# Photoselection without the weak-excitation assumption

**On the conventions.** A pulse polarised along $z$ excites a frozen, isotropic, optically thin sample of independent molecules through electric-dipole transitions. Fluorescence is collected in a narrow cone perpendicular to $z$, through an analyser at angle $\theta$ to $z$. With $I_\parallel=I(0)$ and $I_\perp=I(90^\circ)$, the anisotropy is

$$r=\frac{I_\parallel-I_\perp}{I_\parallel+2I_\perp}.$$

Each molecule carries a unit axis $\mathbf u$, and $x=\mathbf u\cdot\hat{\mathbf z}$. Brackets denote the isotropic average $\frac12\int_{-1}^1dx$. For $P_2(x)=(3x^2-1)/2$ one has $\langle P_2\rangle=0$, $\langle P_2^2\rangle=1/5$ and $\langle P_2^3\rangle=2/35$.

**On the analyser law.** Let $p(x)$ be the probability that the pulse leaves a molecule excited. The excited fraction is $N=\langle p\rangle$ and its alignment is $S=\langle pP_2\rangle/N$. An emission dipole at angle $\chi$ to the analyser contributes $\cos^2\chi=[1+2P_2(\cos\chi)]/3$. Let this dipole make an angle $\beta$ with $\mathbf u$, with uniform azimuth about $\mathbf u$. The azimuth of $\mathbf u$ about $z$ is uniform too, so the Legendre addition theorem, applied twice, gives

$$I(\theta)\propto N\,[1+2rP_2(\cos\theta)],\qquad r=S\,P_2(\cos\beta).\tag{1}$$

Inserting $\theta=0$ and $90^\circ$ confirms that this $r$ is the anisotropy defined above. The term in $r$ vanishes at the magic angle, $\cos^2\theta=1/3$, or 54.7°. No particular form of $p(x)$ has been used.

**On what absorbs.** Write the absorption cross-section as $\sigma w(x)$, with $\langle w\rangle=1$. For a linear absorber, $\mathbf u$ lies along the absorption dipole and $w=3x^2$.

Triphenylene is modelled here as a planar absorber with two degenerate, perpendicular, equally strong in-plane dipoles. Then $\mathbf u$ is the normal and $w=\frac32(1-x^2)$. The model emits in its plane, so $\beta=90^\circ$. It is assumed to lose all memory of the in-plane direction of excitation before emitting, which supplies the uniform azimuth needed in (1). Both cases have the form

$$w=1+aP_2(x),\qquad a=2\ \text{(linear)},\quad a=-1\ \text{(planar)}.$$

**Where weak excitation enters.** For photon fluence $\Phi$, define $s=\sigma\Phi$. The assumption is the step $p=sw$, which treats the ground state as undepleted. It gives $N=s$ and $S=a/5$. The linear absorber then has $r_0=\frac25P_2(\cos\beta)$, between $-1/5$ and $2/5$. The planar model has $r_0=(-\frac15)(-\frac12)=\frac1{10}$. For collinear $n$-photon excitation the corresponding step is $p\propto x^{2n}$, which with $\beta=0$ gives $r_0=2n/(2n+3)$.

**On dropping it.** Keep one-photon absorption and take a uniform pulse, short compared with the fluorescence lifetime, that finds every molecule in its ground state. Assume that the absorbing level relaxes at once to an emitting level with which the pulse does not interact. Depletion then gives $dp/ds=w(1-p)$, so

$$p=1-e^{-sw}=sw-\tfrac12s^2w^2+O(s^3).$$

The moments of $P_2$ yield $\langle w^2\rangle=1+a^2/5$ and $\langle w^2P_2\rangle=2a/5+2a^2/35$. Hence

$$N=s\left[1-\frac s2\left(1+\frac{a^2}5\right)+O(s^2)\right],\tag{2}$$

$$\langle pP_2\rangle=\frac{as}5\left[1-s\left(1+\frac a7\right)+O(s^2)\right].$$

Their ratio gives the first correction:

$$r=r_0\left[1-\left(\frac12+\frac a7-\frac{a^2}{10}\right)s+O(s^2)\right].\tag{3}$$

The coefficient in parentheses is $27/70$ for the linear absorber and $9/35$ for the planar one. The alignment weakens because $p/(sw)$ falls with increasing $w$: the most strongly absorbing orientations lose the largest share of their weight.

**On the higher orders.** For the planar model the remainder can be checked. Here

$$N=1-\int_0^1e^{-3s(1-x^2)/2}\,dx.$$

Integrating the derivative of $xe^{-sw}$ from 0 to 1 gives $\langle x^2e^{-sw}\rangle=N/(3s)$. Therefore $\langle pP_2\rangle=(1-N)/2-N/(2s)$, and for any $s>0$ under the same premises

$$r=\frac14\left(1+\frac1s-\frac1N\right).\tag{4}$$

**On the size.** Assume a cross-section $\sigma$ of 10⁻¹⁶ cm² at an assumed wavelength $\lambda$ of 300 nm. The results belong to this model of triphenylene. An energy fluence $H$ gives $s=\sigma H\lambda/(hc)$.

| $H$ (J/m²) | $s$ | $N$ | $r$, first order (3) | $r$, all orders (4) |
|---|---|---|---|---|
| 1 | 0.0151 | 0.0150 | 0.0996 | 0.0996 |
| 10 | 0.151 | 0.138 | 0.0961 | 0.0962 |
| 50 | 0.755 | 0.501 | 0.0806 | 0.0818 |

At 10 J/m² the first correction lowers $r$ by 3.88 % of $r_0$, against 3.84 % from (4). To first order, keeping the loss below 1 % requires $H$ below 2.6 J/m².

The first-order result (3) is compared with the all-orders result (4) in the plot of $r$ against $H$ for the planar model, at fixed $\sigma$ of 10⁻¹⁶ cm² and $\lambda$ of 300 nm. Both fall from the weak-excitation value $r_0=1/10$ and stay close up to about 50 J/m², where $s$ is 0.755. At higher fluence the full result flattens while (3) continues as a straight line, so the first correction increasingly overstates the loss.

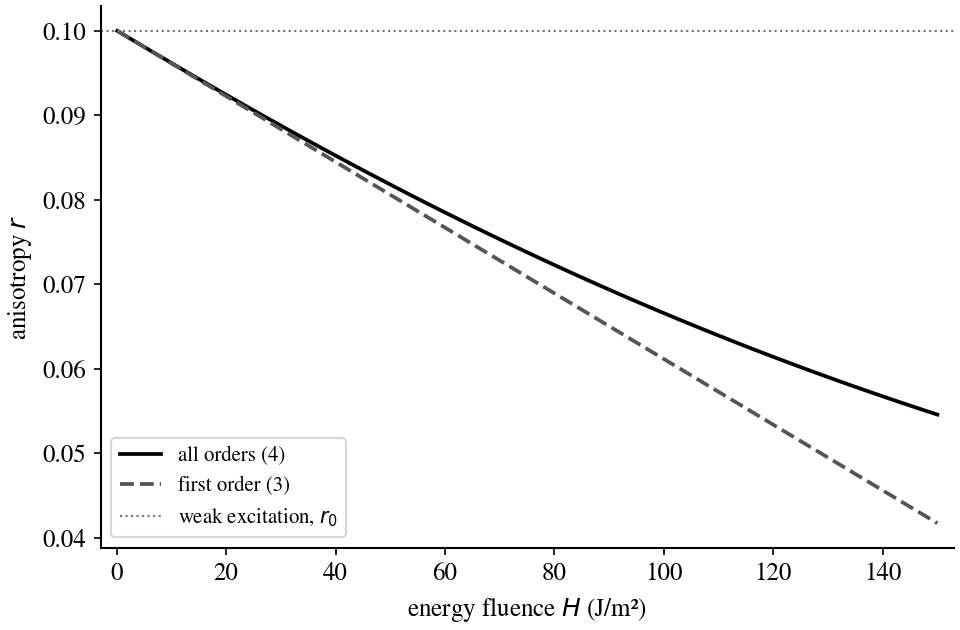

**On misreading the loss.** Suppose a weakly excited planar absorber emitted a fraction $f$ of its light from a dipole along the normal. Equation (1) would give $r=(1-f)/10-f/5$. Comparison with (3) shows that depletion imitates $f=3s/35$ to first order. At 10 J/m², the anisotropy from (4) would be read as 1.28 % out-of-plane emission in a model that has none.

**On what the magic angle still removes.** Equation (1) holds for the depleted distribution, so the magic angle does not move. The signal there is proportional to $N$, and by (2) it falls short of its linear extrapolation by the fraction $\delta=1-N/s$. To first order, $\delta=3s/5$ for the planar absorber and $9s/10$ for the linear one. In both cases (3) becomes

$$r=r_0\left[1-\tfrac37\,\delta+O(\delta^2)\right],$$

so the sublinearity of the magic-angle signal fixes the first correction to $r$ without knowledge of $\sigma$.